Student: Can two scattering lengths really count a molecule's bound levels?

Lecturer: Take these data for triplet ⁶Li₂ and ⁷Li₂, made for the exercise, with independent standard errors: a₆ = −110 ± 10 nm, a₇ = −1.45 ± 0.05 nm, and a potential tail V = −C/r⁶ with C = 0.84 ± 0.02 meV nm⁶. The reduced mass μ is half the atomic mass, 6.01512 or 7.01600 amu.

Assume no rotation, one single-well potential for both isotopes, a smooth inner wall, and WKB valid across the well into the tail. We want the zero-energy action Φ = ∫k dr, with k = √(−2μV)/ħ, from the inner turning point to infinity.

Student: But in the tail 1/k grows as r³, eventually violating the WKB condition |d(1/k)/dr| ≪ 1.

Lecturer: So we solve the tail directly. Put β = (2μC/ħ²)^(1/4) and x = β²/(2r²). The radial equation u″ + k²u = 0 has Bessel solutions √r J(±1/4, x), proportional at large x to k^(−1/2) cos(x − π/4 ∓ π/8). The action beyond r equals x, so the WKB wave from the wall is k^(−1/2) cos(Φ − x − π/4). Matching at x ≫ 1 gives, with θ = Φ − π/8,

u ∝ √r [(sin θ − cos θ) J(1/4, x) + √2 cos θ J(−1/4, x)].

At large r, J(ν, x) → (x/2)^ν/Γ(1 + ν), so u ∝ r − a, which defines the scattering length. Using Γ(1/4)Γ(3/4) = π√2,

a = ā(1 − tan θ), ā = 2πβ/Γ(1/4)².

Level v, with v nodes, reaches threshold where a diverges: Φ/π = v + 1/2 + 1/8.

Student: The tangent is periodic, so a cannot fix Φ.

Lecturer: It fixes Φ modulo π:

Φ/π = N + f, f = 1/8 + arctan(t)/π, t = 1 − a/ā.

Since −3/8 < f < 5/8, the integer N counts the bound levels. The data give ā₆ = 1.58 nm, ā₇ = 1.65 nm, f₆ = 0.6205 and f₇ = 0.4694. The shared potential requires Φ₇ = ρΦ₆, with ρ = √(μ₇/μ₆) = 1.08000. Writing d = N₇ − N₆,

N₆ = (d + f₇ − ρf₆)/(ρ − 1).

For d = 0, 1, 2, 3 this yields -2.51, 9.99, 22.49, 34.99.

Student: You divide by the small ρ − 1, and a₆ is uncertain by 9 percent. Why trust any integer?

Lecturer: Propagate the errors to first order, using ā ∝ C^(1/4):

δf = [−δa + a δC/(4C)]/[πā(1 + t²)],

δN₆ = (δf₇ − ρ δf₆)/(ρ − 1).

The large t₆ = 70 suppresses the error from a₆: it contributes 0.005 to N₆, against 0.027 from a₇. Varying C in both isotopes together contributes 0.004. In quadrature they give 0.028. Thus d = 2 misses an integer by 18 standard errors, while d = 0 gives a negative count.

The distance from a trial integer N₆ to the nearest solution (d + f₇ − ρf₆)/(ρ − 1), in units of the standard error σ = 0.028, is plotted with one step per integer and with f₆, f₇ and ρ held at the values above. It dips every 1/(ρ − 1) = 12.5 levels, once for each d. The dips at N₆ = 10 and 35 are deep, but the one for d = 2 stops at about 18 standard errors, because that solution falls midway between 22 and 23.

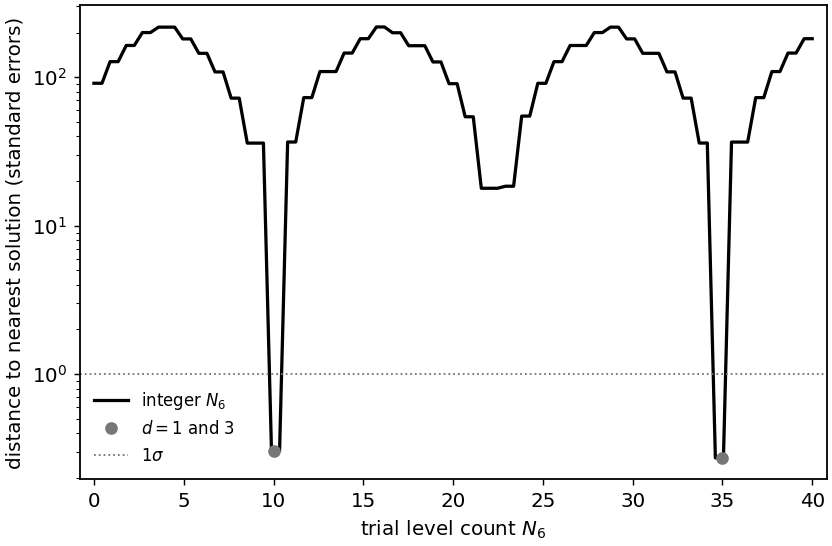

Student: But d = 1 and d = 3 both fit within one standard error.

Lecturer: These data cannot separate them, so we add an assumed bound, N₆ < 30, which excludes d ≥ 3. Then N₆ = 10 and N₇ = 11. From f₆ and its error, Φ₆/π = 10.6205 ± 0.0004, and mass scaling gives Φ₇/π = 11.4701 ± 0.0004.

Student: Then why is a₆ so large and negative?

Lecturer: Level v = 10 falls short of threshold by just 0.0045 in Φ/π, so tan θ is large and positive. Multiplying V by 1 + ε multiplies Φ by √(1 + ε). In this model, deepening the potential by ε = 0.085 ± 0.008 percent brings that level to threshold.